Dear colleague,

A Faraday measurement on a magnetic film fixes one element of its permittivity tensor, and that element enters the Voigt birefringence seen when the magnetization is turned into the film plane. The problem below follows this link for a model EuS film near its absorption edge.

## Problem

EuS is listed as a rock salt crystal, hence cubic, with a bulk Curie temperature of 16.6 K (compiled value, arXiv:1003.2039). The film is held at 5 K, below that temperature. I take it as unstrained and uniformly magnetized, with cube axes along its normal and along two directions in its plane. Its thickness is $d=$ 100 nm and the vacuum wavelength is $\lambda=$ 700 nm.

**Faraday geometry.** Light runs along the film normal, and the magnetization $\mathbf M$ points along the normal too. Azimuths and ellipticity angles are counted positive in the counterclockwise sense, as seen by an observer who receives the light. The readings are:

| Magnetization | Azimuth (rad) | Ellipticity angle (rad) |
|---|---|---|
| along the light | 0.044 | 0.017 |
| against the light | −0.040 | −0.017 |

The incident light is linearly polarized, but its azimuth may have a small unknown offset $\alpha$ from the zero of the scale. The Faraday rotation is less than an eighth of a turn in size.

**Model permittivity.** With $z$ along $\mathbf M$, the assumed relative permittivities are $\varepsilon_{xx}=$ 5.0 + 0.8 i and $\varepsilon_{zz}=$ 5.02 + 0.81 i. Their imaginary parts represent absorption near the edge. The results therefore belong to this model film.

**Questions.**

1. What is $\varepsilon_{xy}$?
2. The magnetization is now turned into the plane, along a cube axis, with its magnitude unchanged. Light polarized halfway between $\mathbf M$ and the in-plane direction across it passes through the film. What change of azimuth and what ellipticity follow?
3. What happens to each signal when $\mathbf M$ is reversed?

**Premises.** Fields vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, so absorption means a positive imaginary part of the index $n$. The response is linear and local, with $\mathbf B=\mu_0\mathbf H$ at the optical frequency. I follow the forward wave from just inside the entry face to just before the exit face. Incident states and readings refer to the transverse electric field at these two planes, so transmission through the faces and repeated reflections are outside the model.

## Solution

### The tensor

A quarter turn about $z$ leaves both the crystal and $\mathbf M$ unchanged. The permittivity must then be unchanged too, which requires $\varepsilon_{yy}=\varepsilon_{xx}$ and $\varepsilon_{yx}=-\varepsilon_{xy}$, and removes every element that couples $z$ to $x$ or $y$:

$$
\varepsilon=\begin{pmatrix}\varepsilon_{xx}&\varepsilon_{xy}&0\\-\varepsilon_{xy}&\varepsilon_{xx}&0\\0&0&\varepsilon_{zz}\end{pmatrix}.
$$

Onsager's relation for linear response about equilibrium reads $\varepsilon_{ij}(\mathbf M)=\varepsilon_{ji}(-\mathbf M)$, where any applied magnetic field is reversed together with $\mathbf M$. It makes the diagonal elements even in $\mathbf M$. For the off-diagonal one,

$$
\varepsilon_{xy}(\mathbf M)=\varepsilon_{yx}(-\mathbf M)=-\varepsilon_{xy}(-\mathbf M),
$$

so $\varepsilon_{xy}$ is odd. Neither step needs a lossless medium.

Maxwell's equations for a plane wave with $\mathbf k=(\omega n/c)\,\hat{\mathbf k}$ give

$$
n^2\,\hat{\mathbf k}\times(\hat{\mathbf k}\times\mathbf E)+\varepsilon\mathbf E=0 .
$$

### Light along the magnetization

For $\hat{\mathbf k}=\hat{\mathbf z}$ the third row gives $E_z=0$. The other two say that $n^2$ is an eigenvalue of the upper left block. Its eigenvectors are the circular fields $E_y=\pm iE_x$, with

$$
n_\pm^2=\varepsilon_{xx}\pm i\varepsilon_{xy}.
$$

The upper sign is the field that turns counterclockwise for the receiving observer.

Let the field enter along $x$. It is the sum of the two circular fields with equal amplitudes, which acquire the phases $\phi_\pm=2\pi n_\pm d/\lambda$. At the exit

$$
\begin{pmatrix}E_x\\E_y\end{pmatrix}
=\frac{e^{i\phi_+}}2\begin{pmatrix}1\\i\end{pmatrix}+\frac{e^{i\phi_-}}2\begin{pmatrix}1\\-i\end{pmatrix}
=e^{i(\phi_++\phi_-)/2}\begin{pmatrix}\cos\Theta\\\sin\Theta\end{pmatrix},
$$

$$
\Theta=\frac{\pi d}{\lambda}\,(n_--n_+).
$$

To first order in $\varepsilon_{xy}$ this becomes

$$
\Theta\simeq-\frac{i\pi d\,\varepsilon_{xy}}{\lambda\sqrt{\varepsilon_{xx}}}.
$$

The angle is complex. Write $\Theta=\theta+i\chi$ with real $\theta$ and $\chi$. Then

$$
\begin{pmatrix}\cos\Theta\\\sin\Theta\end{pmatrix}
=\begin{pmatrix}\cos\theta&-\sin\theta\\\sin\theta&\cos\theta\end{pmatrix}
\begin{pmatrix}\cosh\chi\\i\sinh\chi\end{pmatrix}.
$$

This is an ellipse whose major axis has turned by $\theta$ and whose ellipticity angle $\eta$ obeys $\tan\eta=\tanh\chi$.

Apart from a common factor, the film acts as a rotation matrix with the angle $\Theta$. Rotations about one axis add their angles, so an incident azimuth $\alpha$ gives a final complex angle $\alpha+\Theta$. Reversing $\mathbf M$ exchanges $n_+$ and $n_-$ and gives $\alpha-\Theta$. Half the difference of the azimuths is therefore $\theta$, and half their sum is $\alpha$.

### Question 1: from the readings to $\varepsilon_{xy}$

The azimuths give $\theta=$ 0.0420 rad and an offset $\alpha=$ 0.00200 rad. The ellipticity angles have equal size and opposite sign, so $\eta=$ 0.0170 rad and $\chi=\operatorname{artanh}(\tan\eta)=$ 0.0170 rad.

Define $D=n_+-n_-$ and $s=n_++n_-$. The definition of $\Theta$ and the two values of $n_\pm^2$ give

$$
D=-\frac{\lambda\Theta}{\pi d},\qquad s^2+D^2=4\varepsilon_{xx},\qquad sD=2i\varepsilon_{xy}.
$$

Eliminating $s$ yields

$$
\varepsilon_{xy}=-\frac i2\,D\sqrt{4\varepsilon_{xx}-D^2}.
$$

The root is the one with positive real part. A forward wave that decays has $\operatorname{Im}n_\pm>0$, and since $\operatorname{Im}n_\pm^2=2\operatorname{Re}n_\pm\operatorname{Im}n_\pm$ is positive here, $\operatorname{Re}n_\pm$ is positive as well.

With $\pi d/\lambda=$ 0.449 the results are as follows; all entries are dimensionless.

| Quantity | Real part | Imaginary part |
|---|---|---|
| $D$ | −0.0936 | −0.0379 |
| $s$ | 4.49 | 0.356 |
| $\varepsilon_{xy}$ | −0.102 | 0.203 |
| $n_+$ | 2.196 | 0.1590 |
| $n_-$ | 2.290 | 0.1969 |

As a check, the first-order formula with this $\varepsilon_{xy}$ returns the measured $\Theta$ with a relative deviation of 2.5 × 10⁻⁴.

### Light across the magnetization

I keep $z$ along $\mathbf M$ and let the film normal be $x$. The cubic symmetry allows the same three tensor elements to be used. For $\hat{\mathbf k}=\hat{\mathbf x}$ the wave equation has the rows

$$
\varepsilon_{xx}E_x+\varepsilon_{xy}E_y=0,\qquad
-\varepsilon_{xy}E_x+(\varepsilon_{xx}-n^2)E_y=0,\qquad
(\varepsilon_{zz}-n^2)E_z=0 .
$$

One wave has its field along $\mathbf M$. The other has its transverse field across $\mathbf M$, together with a longitudinal part $E_x=-(\varepsilon_{xy}/\varepsilon_{xx})E_y$. Inserting this part into the second row gives the second of the two indices:

$$
n_\parallel^2=\varepsilon_{zz},\qquad
n_\perp^2=\varepsilon_{xx}+\frac{\varepsilon_{xy}^2}{\varepsilon_{xx}} .
$$

The complex retardation is $\Gamma=2\pi d\,(n_\parallel-n_\perp)/\lambda$. The light enters along $\hat{\mathbf u}=(\hat{\mathbf y}+\hat{\mathbf z})/\sqrt2$. Let $\hat{\mathbf v}=(\hat{\mathbf z}-\hat{\mathbf y})/\sqrt2$ be the direction a quarter turn counterclockwise from it. Since $E_z/E_y=e^{i\Gamma}$ at the exit,

$$
\frac{E_v}{E_u}=\frac{e^{i\Gamma}-1}{e^{i\Gamma}+1}=i\tan\frac\Gamma2\equiv\tan\Theta_V .
$$

The complex angle $\Theta_V$ is read just as $\Theta$ was. To first order in $\Gamma$ it equals $i\Gamma/2$. The real part of $\Gamma$ then produces ellipticity, and its imaginary part, the linear dichroism, turns the azimuth.

### Question 2: the Voigt signal

The difference of the squared indices has two parts:

$$
n_\parallel^2-n_\perp^2=(\varepsilon_{zz}-\varepsilon_{xx})-\frac{\varepsilon_{xy}^2}{\varepsilon_{xx}} .
$$

The first is an assumption of the model, and the second follows from the Faraday readings together with the assumed $\varepsilon_{xx}$.

| Quantity | Real part | Imaginary part |
|---|---|---|
| $\varepsilon_{zz}-\varepsilon_{xx}$ | 0.0200 | 0.0100 |
| $-\varepsilon_{xy}^2/\varepsilon_{xx}$ | 0.00732 | 0.00709 |
| $n_\parallel$ | 2.2478 | 0.18018 |
| $n_\perp$ | 2.2414 | 0.17688 |
| $\Gamma$ (mrad) | 5.70 | 2.96 |

From $\tan\Theta_V=i\tan(\Gamma/2)$ the azimuth changes by −1.48 mrad and the ellipticity angle is 2.85 mrad. The negative change of azimuth means that the major axis turns away from $\mathbf M$, because the component along $\mathbf M$ is absorbed more strongly. In this model $|\Theta|$ is 14 times $|\Theta_V|$.

$\operatorname{Re}\varepsilon_{zz}$, an assumed value in this model, is varied in the plot of the two Voigt signals, while $\operatorname{Im}\varepsilon_{zz}=$ 0.81, $\varepsilon_{xx}=$ 5.0 + 0.8 i, the Faraday readings, $d=$ 100 nm and $\lambda=$ 700 nm are held fixed. The ellipticity angle rises steeply and changes sign within the range shown, whereas the change of azimuth stays negative and varies much less.

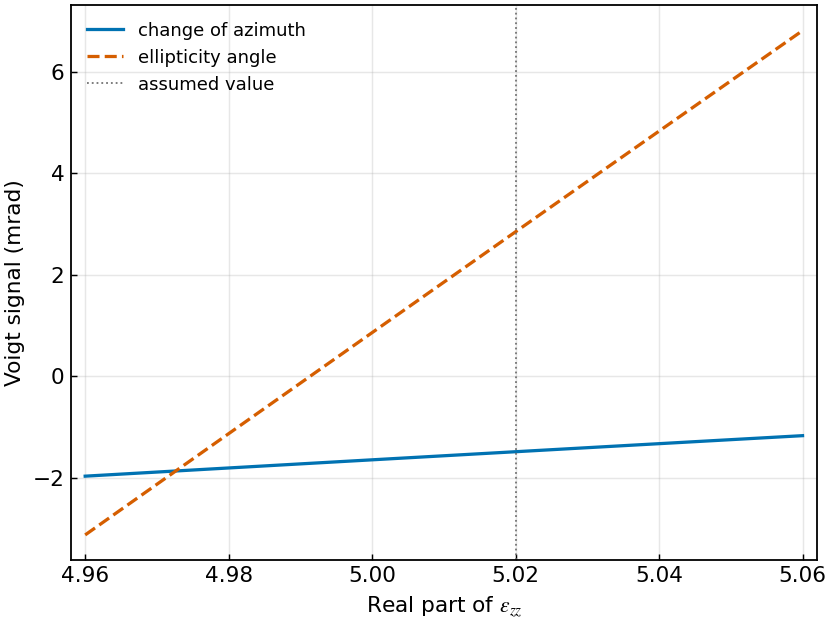

### Question 3: reversal

The Faraday angle $\Theta$ changes sign with $\mathbf M$, because $n_+$ and $n_-$ trade places. The Voigt angle $\Theta_V$ keeps its value, because $\varepsilon_{xx}$, $\varepsilon_{zz}$ and $\varepsilon_{xy}^2$ are all even. Half the difference of two readings with opposite $\mathbf M$ thus isolates the first signal but cancels the second.

To isolate the Voigt signal, turn $\mathbf M$ by a quarter turn in the plane, onto the other cube axis, and leave the incident polarization where it was. The parallel and perpendicular components then exchange roles, $\Gamma$ becomes $-\Gamma$, and $\Theta_V$ changes sign.

The two experiments complement each other. The Faraday indices contain $\varepsilon_{xx}$ and $\varepsilon_{xy}$ but not $\varepsilon_{zz}$. Once $\varepsilon_{xy}$ is known, a measured $\Gamma$ supplies the missing element through

$$
\varepsilon_{zz}=\left(n_\perp+\frac{\lambda\Gamma}{2\pi d}\right)^2 ,
$$

and this would replace the value of $\varepsilon_{zz}$ that I had to assume.